# Thermalisation from the eigenstate thermalisation ansatz: notes in the margin

An isolated system of $N$ sites starts in a pure state and evolves unitarily. The claim is that an observable obeying the eigenstate thermalisation ansatz has an expectation value within $O(1/N)$ of its microcanonical value, for all but an exponentially small fraction of the time. Notes 1 to 3 state the premises, notes 4 to 9 derive the claim, note 10 constructs initial states to which it applies, and note 11 evaluates it for a spin chain. Throughout, $k$ is Boltzmann's constant, and $O(N^r)$ denotes a quantity bounded in modulus by $N^r$ times a constant independent of $N$.

### 1. At "take a generic spectrum"

The Hamiltonian $H$ is independent of time. We fix the quantum numbers of its symmetries and work within one such sector, of finite dimension, where $H|n\rangle=E_n|n\rangle$. Write $\omega_{mn}=(E_m-E_n)/\hbar$. Two conditions are imposed on this sector:

- **Distinct levels:** $\omega_{mn}\neq0$ for $m\neq n$.
- **Distinct gaps:** if $m\neq n$ and $\omega_{mn}=\omega_{m'n'}$, then $m'=m$ and $n'=n$.

The first enters the time average and the second enters the fluctuations about it.

### 2. At "assume the ansatz"

Let $A$ be a Hermitian observable whose norm is bounded independently of $N$. Choose an energy window $W=[Ne_-,Ne_+]$ with fixed energies per site $e_-<e_+$. For levels in $W$ the ansatz reads

$$A_{mn}=\mathcal A(\bar E)\,\delta_{mn}+e^{-S(\bar E)/2k}\,f(\bar E,\omega_{mn})\,R_{mn},\qquad \bar E=\frac{E_m+E_n}{2}. \tag{1}$$

Here $e^{S(E)/k}$ is the smoothed level density of the sector times a fixed unit of energy. The function $f$ is smooth, real and even in $\omega$, and $R_{mn}=R_{nm}^*$ is an irregular array of zero mean and unit variance. To draw estimates from (1) we must say how its parts depend on $N$.

**Smoothness.** The diagonal function depends on the energy per site, $\mathcal A(E)=a_N(E/N)$. The first four derivatives of $a_N$ are bounded on the window by constants $M_1,\dots,M_4$ independent of $N$, so that

$$\left|\frac{d^r\mathcal A}{dE^r}\right|\le\frac{M_r}{N^r},\qquad r=1,\dots,4. \tag{2}$$

The function $a_N$ and its first two derivatives differ by $O(1/N)$ from those of a limit function $a(e)$.

**Extensive entropy.** On the window, $S(E)/k=N s(E/N)+O(\ln N)$, where $s$ is smooth and has a positive minimum $s_{\min}$.

**Bounded remainder.** On the window, $|fR_{mn}|\le C_N$, where $C_N$ grows at most as a power of $N$. This is a separate premise, because unit variance does not keep the largest of exponentially many numbers below a power of $N$.

If $E_m$ and $E_n$ lie in $W$, so does their mean. With $S_{\min}$ the least entropy on $W$, it follows that

$$|A_{mn}-\mathcal A(E_n)\delta_{mn}|\le\eta,\qquad \eta\equiv C_N\,e^{-S_{\min}/2k}. \tag{3}$$

The number $\eta$ is at most $e^{-Ns_{\min}/2}$ times a power of $N$, and so falls faster than any power of $1/N$. The array $R_{mn}$ enters the argument through (3) alone. No independence between it and the initial state is required.

### 3. At "the initial state is narrow in energy"

Write $|\psi(0)\rangle=\sum_n c_n|n\rangle$ and $p_n=|c_n|^2$, with $\sum_np_n=1$. Define

$$E_0=\sum_np_nE_n,\qquad \mu_r=\sum_np_n(E_n-E_0)^r,\qquad \sigma_E^2=\mu_2 .$$

We require that every occupied level lie in $W$, that $e_0=E_0/N$ stay a finite distance from $e_\pm$, and that

$$\sigma_E^2=O(N),\qquad \mu_3=O(N),\qquad \mu_4=O(N^2). \tag{4}$$

The width $\sigma_E$ may therefore grow as $\sqrt N$. It is the spread of the energy per site, $\sigma_E/N$, that tends to zero. The conditions on $\mu_3$ and $\mu_4$ will control the remainder of a Taylor expansion.

### 4. At "the off-diagonal terms dephase"

Each amplitude evolves as $c_ne^{-iE_nt/\hbar}$, so the expectation value is

$$A(t)=\sum_np_nA_{nn}+\sum_{m\ne n}c_m^*c_nA_{mn}\,e^{i\omega_{mn}t}. \tag{5}$$

No term of the second sum decays. What removes these terms is the time average: for $\omega\neq0$,

$$\frac1\tau\int_0^\tau e^{i\omega t}\,dt=\frac{e^{i\omega\tau}-1}{i\omega\tau}, \tag{6}$$

whose modulus is at most $2/(|\omega|\tau)$. The levels are distinct, so every frequency in the second sum is nonzero. The sum is finite, so the limit may be taken term by term. Denoting the long-time average by an overline,

$$\overline A\equiv\lim_{\tau\to\infty}\frac1\tau\int_0^\tau A(t)\,dt=\sum_np_nA_{nn}. \tag{7}$$

This is the average in the *diagonal ensemble*. The ansatz has not yet been used, and (7) still depends on every weight $p_n$. The limit $\tau\to\infty$ is taken at fixed $N$, before $N$ is made large, so the results below concern long-time statistics and assign no relaxation time.

### 5. At "expand about the mean energy"

Insert the diagonal part of (3) into (7). The weights are non-negative and sum to one, hence

$$\Big|\overline A-\sum_np_n\mathcal A(E_n)\Big|\le\sum_np_n\,\eta=\eta .$$

Now put $x_n=E_n-E_0$. Taylor's theorem with the Lagrange remainder gives

$$\mathcal A(E_n)=\mathcal A(E_0)+x_n\mathcal A'(E_0)+\frac{x_n^2}{2}\mathcal A''(E_0)+\frac{x_n^3}{6}\mathcal A'''(E_0)+\frac{x_n^4}{24}\mathcal A''''(\xi_n),$$

where $\xi_n$ lies between $E_0$ and $E_n$, and therefore in $W$. Multiply by $p_n$ and sum. The linear term drops out because $\sum_np_nx_n=0$, which is the reason for expanding about $E_0$. The quadratic term gives the variance, and (2) bounds the last two terms:

$$\overline A=\mathcal A(E_0)+\tfrac12\sigma_E^2\,\mathcal A''(E_0)+\mathcal R, \tag{8}$$

$$|\mathcal R|\le\frac{M_3|\mu_3|}{6N^3}+\frac{M_4\,\mu_4}{24N^4}+\eta=O(N^{-2}).$$

The last equality uses (4). Each derivative with respect to $E$ brings a factor $1/N$, so the quadratic term is

$$\tfrac12\sigma_E^2\,\mathcal A''(E_0)=\frac{\sigma_E^2}{2N^2}\,a_N''(e_0)=O(1/N).$$

To leading order the initial state is thus remembered through one number, $E_0$. At order $1/N$ it is remembered through a second, $\sigma_E^2$.

The narrowness condition cannot be dropped. Take a quadratic $a_N$, and put equal weights on two levels at $E_0\pm uN$ with $u$ fixed. The quadratic term is then $\tfrac12u^2a_N''$, which stays finite as $N$ grows if $a''\neq0$.

### 6. At "which is the microcanonical value"

So far $\mathcal A(E_0)$ is a function appearing in an ansatz. The microcanonical average is defined independently, by equal weights on the $\Omega$ levels of a shell $|E_n-E_0|\le w$, taken to be nonempty and to lie within $W$:

$$A_{\rm mc}=\frac1\Omega\sum_{|E_n-E_0|\le w}A_{nn}.$$

By (3), each $A_{nn}$ is within $\eta$ of $\mathcal A(E_n)$. By (2) and the mean value theorem, each $\mathcal A(E_n)$ is within $M_1w/N$ of $\mathcal A(E_0)$. Therefore

$$|A_{\rm mc}-\mathcal A(E_0)|\le\frac{M_1w}{N}+\eta. \tag{9}$$

The bound does not involve $\Omega$. It holds for a shell containing a single level, and in this sense one eigenstate is already thermal.

The width of the shell matters because its mean energy need not be at its centre. Let $\beta=k^{-1}dS/dE$, and suppose that the level density across the shell is proportional to $e^{\beta E}$ with constant $\beta>0$. The mean then lies above $E_0$ by

$$\frac{\int_{-w}^{w}x\,e^{\beta x}\,dx}{\int_{-w}^{w}e^{\beta x}\,dx}=w\coth(\beta w)-\frac1\beta .$$

For $\beta w\gg1$ this approaches $w-1/\beta$. A shell with $w\propto\sqrt N$ would then displace $A_{\rm mc}$ by an amount of order $N^{-1/2}$ wherever $a'\neq0$, which exceeds the term we want to resolve.

With $w$ independent of $N$, (8) and (9) give $\overline A-A_{\rm mc}=O(1/N)$. To fix the coefficient as well, we adopt a shell with $w=O(1/N)$. The right side of (9) is then $O(N^{-2})$, and

$$\boxed{\;\overline A-A_{\rm mc}=\frac{\sigma_E^2}{2N^2}\,a_N''(e_0)+O(N^{-2}).\;} \tag{10}$$

### 7. At "the fluctuations are small"

An average can be thermal while the signal swings widely about it, so (10) must be supplemented. Let $\delta A(t)=A(t)-\overline A$, which is the second sum in (5). It is real, so its square equals its product with its complex conjugate:

$$\delta A(t)^2=\sum_{m\ne n}\;\sum_{m'\ne n'}c_m^*c_n\,c_{m'}c_{n'}^*\,A_{mn}A_{m'n'}^*\,e^{i(\omega_{mn}-\omega_{m'n'})t}.$$

By (6), a term survives the time average when $\omega_{mn}=\omega_{m'n'}$ and vanishes otherwise. Since the gaps are distinct, the surviving terms have $m'=m$ and $n'=n$. The temporal variance is

$$\sigma_t^2\equiv\overline{\delta A^2}=\sum_{m\ne n}p_mp_n|A_{mn}|^2. \tag{11}$$

Replace each $|A_{mn}|^2$ by the largest one among the occupied levels, and use $\sum_{m\ne n}p_mp_n=1-\sum_np_n^2\le1$. With (3),

$$\boxed{\;\sigma_t^2\le\max_{m\ne n}|A_{mn}|^2\le C_N^2\,e^{-S_{\min}/k}.\;} \tag{12}$$

It is the variance that carries the factor $e^{-S/k}$. The root-mean-square fluctuation carries $e^{-S/2k}$. Both describe the motion in time of the expectation value, which is a different quantity from the scatter of individual measurement outcomes.

The entropy in (12) is a minimum, and it may be taken over the interval spanned by the occupied levels. If these all lie within $O(\sqrt N)$ of $E_0$, the bounded slope of $s$ gives $S_{\min}/k=S(E_0)/k-O(\sqrt N)$, and the exponent is $S(E_0)/k$ to leading order. For a state spread over the whole window, $S_{\min}$ has to be kept.

### 8. At "for almost all times"

Let $\phi$ be the long-time fraction of instants at which $|\delta A(t)|>d$, defined as an upper limit. These instants contribute at least $\phi d^2$ to the average of $\delta A^2$, so

$$\phi\le\frac{\sigma_t^2}{d^2}\le\frac{\eta^2}{d^2}.$$

This is Chebyshev's inequality applied to the time axis. Choose $d=N^{-2}$, in the unit of $A$. Then $\phi\le N^4\eta^2$, which is still exponentially small. Outside this fraction of the time,

$$A(t)=A_{\rm mc}+\frac{\sigma_E^2}{2N^2}\,a_N''(e_0)+O(N^{-2}). \tag{13}$$

Equation (13) proves the opening claim, under the premises of notes 1 to 3 and with the shell of note 6.

### 9. At "the system starts out of equilibrium"

The smallness of every off-diagonal element does not force $\delta A(0)$ to be small, because the number of terms is large. If $K$ levels are occupied, (3) and the Cauchy–Schwarz inequality give

$$|\delta A(0)|\le\eta\Big(\sum_n|c_n|\Big)^2\le\eta K .$$

An initial departure of size $d$ therefore needs $K\ge d/\eta$. For $d$ independent of $N$, this is an exponentially large number of levels. The phases of their amplitudes enter (5) and can make the terms add at $t=0$. The same phases are absent from (7) and (11), so they have no effect on the long-time mean or variance.

### 10. At "such initial states exist"

Let $H=\sum_jh_j$ be a sum of $O(N)$ terms of bounded norm, each acting on a bounded run of neighbouring sites. Let $|\varphi\rangle$ be a product state in the chosen sector, with mean energy $E_\varphi$. Put $y_j=h_j-\langle h_j\rangle_\varphi$ and $X=H-E_\varphi=\sum_jy_j$.

The expectation value of a product of the $y_j$ factorises over groups that share no site. It vanishes if one factor overlaps none of the others, since $\langle y_j\rangle_\varphi=0$. In $\langle X^2\rangle_\varphi$ and $\langle X^3\rangle_\varphi$ the surviving terms are single connected clusters, of which there are $O(N)$. In $\langle X^4\rangle_\varphi$ two separate pairs also survive, and there are $O(N^2)$ of these. The product state thus satisfies (4).

It may still have weight outside the window. Take $W$ to be $|E-E_\varphi|\le\varepsilon N$ with $\varepsilon$ fixed. Outside it, $|E_n-E_\varphi|/(\varepsilon N)>1$, so for $r=0,\dots,4$

$$\sum_{E_n\notin W}p_n|E_n-E_\varphi|^r\le\frac{\langle X^4\rangle_\varphi}{(\varepsilon N)^{4-r}}=O(N^{r-2}).$$

Now project $|\varphi\rangle$ onto $W$ and normalise. The weight removed is $O(N^{-2})$. The mean energy changes by $O(1/N)$, the variance by $O(1)$ and the third moment by $O(N)$, while the fourth moment remains $O(N^2)$. The projected state therefore meets all the conditions of note 3. It differs from $|\varphi\rangle$ by $O(1/N)$ in norm, so the initial value of $A$ changes by $O(1/N)$.

### 11. Numbers for an XXZ chain with next-nearest-neighbour coupling

**Model.** Take an open chain with an even number $N$ of spins $\tfrac12$, whose components $S_j^x,S_j^y,S_j^z$ have eigenvalues $\pm\tfrac12$:

$$H=J\sum_{j=1}^{N-1}b_{j,j+1}+\lambda J\sum_{j=1}^{N-2}b_{j,j+2}+hS_1^z,$$

$$b_{ij}=S_i^xS_j^x+S_i^yS_j^y+\Delta\,z_{ij},\qquad z_{ij}=S_i^zS_j^z .$$

The coupling $J>0$ is the unit of energy. The assumed model parameters are $\Delta$ = 0.5, $\lambda$ = 1 and $h=J\Delta/2$. The edge field breaks reflection and spin reversal. The total $S^z$ is conserved, and we work in the sector where it is zero. The observable is the nearest-neighbour correlation

$$A=\frac1N\sum_{j=1}^{N-1}z_{j,j+1}.$$

The premises of notes 1 and 2 are assumed for this sector, on a window $|E|\le\varepsilon N$ with the assumed value $\varepsilon/J$ = 0.1. The numbers below are the model's predictions under these assumptions.

**Initial state.** Take the Néel state $|\!\uparrow\downarrow\uparrow\downarrow\cdots\rangle$. Each nearest-neighbour pair is antiparallel. It contributes $-J\Delta/4$ to the energy and is exchanged with amplitude $J/2$, and different pairs lead to orthogonal configurations. Each next-nearest pair is parallel, contributes $\lambda J\Delta/4$ and is not exchanged. Hence

$$E_\varphi=\frac{J\Delta}{4}\big[\lambda(N-2)-(N-1)\big]+\frac h2,\qquad \langle X^2\rangle_\varphi=\frac{(N-1)J^2}{4}.$$

With the chosen parameters $E_\varphi=0$. The Néel state projected as in note 10 is our initial state. It has $E_0=O(1/N)$, $\sigma_E^2=NJ^2/4+O(1)$ and $A(0)=-\tfrac14+O(1/N)$.

**The function $a(e)$.** By (9), $a(e)$ is the limiting microcanonical average. We use the equivalence of ensembles for a chain with bounded couplings of finite range, and take the limit $N\to\infty$ to commute with expansion in $\beta$ about zero. Zero magnetisation corresponds to zero conjugate field, because the bulk of $H$ is invariant under spin reversal. Thus $a(e_\beta)=a_\beta$, where $e_\beta$ and $a_\beta$ are the limiting canonical averages of $H/N$ and $A$ over all $2^N$ states.

Write $\langle Y\rangle_0=2^{-N}\operatorname{tr}Y$. Since $\langle H\rangle_0=\langle A\rangle_0=0$, expanding $e^{-\beta H}$ gives

$$e_\beta=-\kappa_2\beta+\tfrac12\kappa_3\beta^2+O(\beta^3),\qquad a_\beta=-g_1\beta+\tfrac12g_2\beta^2+O(\beta^3),$$

where $\kappa_r=\lim\langle H^r\rangle_0/N$ for $r=2,3$ and $g_r=\lim\langle AH^r\rangle_0$ for $r=1,2$.

A product of bond operators has zero trace if some site occurs in just one of them. Two bonds must therefore coincide, and three must coincide or close a triangle. On one bond, $b$ has the eigenvalue $\Delta/4$ twice, with $z=\tfrac14$, and the eigenvalues $-\Delta/4\pm\tfrac12$, with $z=-\tfrac14$. This gives

$$\langle b^2\rangle_0=\frac{2+\Delta^2}{16},\quad \langle b^3\rangle_0=-\frac{3\Delta}{32},\quad \langle zb\rangle_0=\frac{\Delta}{16},\quad \langle zb^2\rangle_0=-\frac1{32}.$$

On a triangle, $\langle S_j^\mu S_j^\nu\rangle_0=\delta_{\mu\nu}/4$ forces the same spin component on all three bonds. In any order of the factors,

$$\langle b_{12}b_{23}b_{13}\rangle_0=\frac{2+\Delta^3}{64},\qquad \langle z_{12}b_{23}b_{13}\rangle_0=\frac{\Delta^2}{64}.$$

There is one triangle per site, made of two nearest-neighbour bonds and one next-nearest bond. It occurs in six orders in $H^3$. In $AH^2$ it occurs four times, from two choices of the bond carrying $z$ and two orders of the others. The edge field does not contribute to the limits. Therefore

$$\kappa_2=\frac{J^2(1+\lambda^2)(2+\Delta^2)}{16},\qquad \kappa_3=\frac{3J^3}{32}\big[\lambda(2+\Delta^3)-\Delta(1+\lambda^3)\big],$$

$$g_1=\frac{J\Delta}{16},\qquad g_2=\frac{J^2(2\lambda\Delta^2-1)}{32}.$$

Applying $d/de=(de_\beta/d\beta)^{-1}\,d/d\beta$ to $a_\beta$ once and twice at $\beta=0$ yields

$$a(0)=0,\qquad a'(0)=\frac{g_1}{\kappa_2},\qquad a''(0)=\frac{g_2\kappa_2-g_1\kappa_3}{\kappa_2^3}.$$

**The entropy.** Inverting the series for $e_\beta$ gives $ds/de=\beta=-e/\kappa_2+\kappa_3e^2/(2\kappa_2^3)+O(e^3)$. We integrate from $s(0)=\ln2$. The entropy is concave, so its minimum lies at an edge of the window:

$$s_{\min}=\ln2-\frac{\varepsilon^2}{2\kappa_2}-\frac{|\kappa_3|\,\varepsilon^3}{6\kappa_2^3}+O(\varepsilon^4).$$

| Quantity | Value |
|---|---|
| $\kappa_2/J^2$ | 0.281 |
| $\kappa_3/J^3$ | 0.105 |
| $g_1/J$ | 0.03125 |
| $g_2/J^2$ | −0.01562 |
| $J\,a'(0)$ | 0.111 |
| $J^2a''(0)$ | −0.346 |
| $s_{\min}$, through third order in $\varepsilon$ | 0.675 |

**Result.** As $N\to\infty$, the correlation starts at $-\tfrac14$ and has the long-time value $a(0)=0$. At finite $N$, equation (10) gives

$$\overline A-A_{\rm mc}=\frac BN+O(N^{-2}),\qquad B=\frac{J^2a''(0)}{8},$$

with $B$ = −0.0432. The sign is negative because $a$ is concave at $e=0$, so that a spread in energy lowers the average. By (12), $\sigma_t$ is at most a power of $N$ times $e^{-\gamma N}$, where $\gamma=s_{\min}/2$ = 0.337 with the entropy series truncated as in the table.

For $N$ = 400 spins, the half-width of the window is 4.0 times the energy width of the Néel state. The leading offset from the microcanonical value is $B/N$ = −1.08 × 10⁻⁴, and the exponential factor in the bound on the temporal fluctuations is $e^{-\gamma N}$ = 3 × 10⁻⁵⁹.

The size of the terms in $A(t)-A_{\rm mc}$ is plotted against $N$ for $\Delta$ = 0.5, $\lambda$ = 1 and $\varepsilon/J$ = 0.1: the leading offset $|B|/N$, the threshold $d=N^{-2}$ of note 8, and the factor $e^{-\gamma N}$ in the bound on $\sigma_t$. The exponential falls far below both powers, so in a long chain the departure from the microcanonical value is almost always a steady offset. The bound on $\sigma_t$ also contains an undetermined power of $N$, so the crossings of the curves do not fix the length at which this sets in.

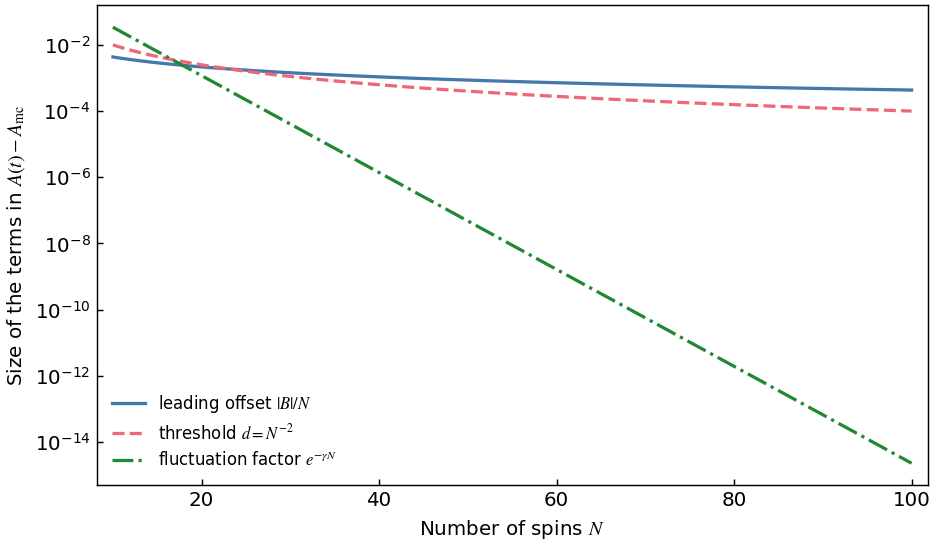

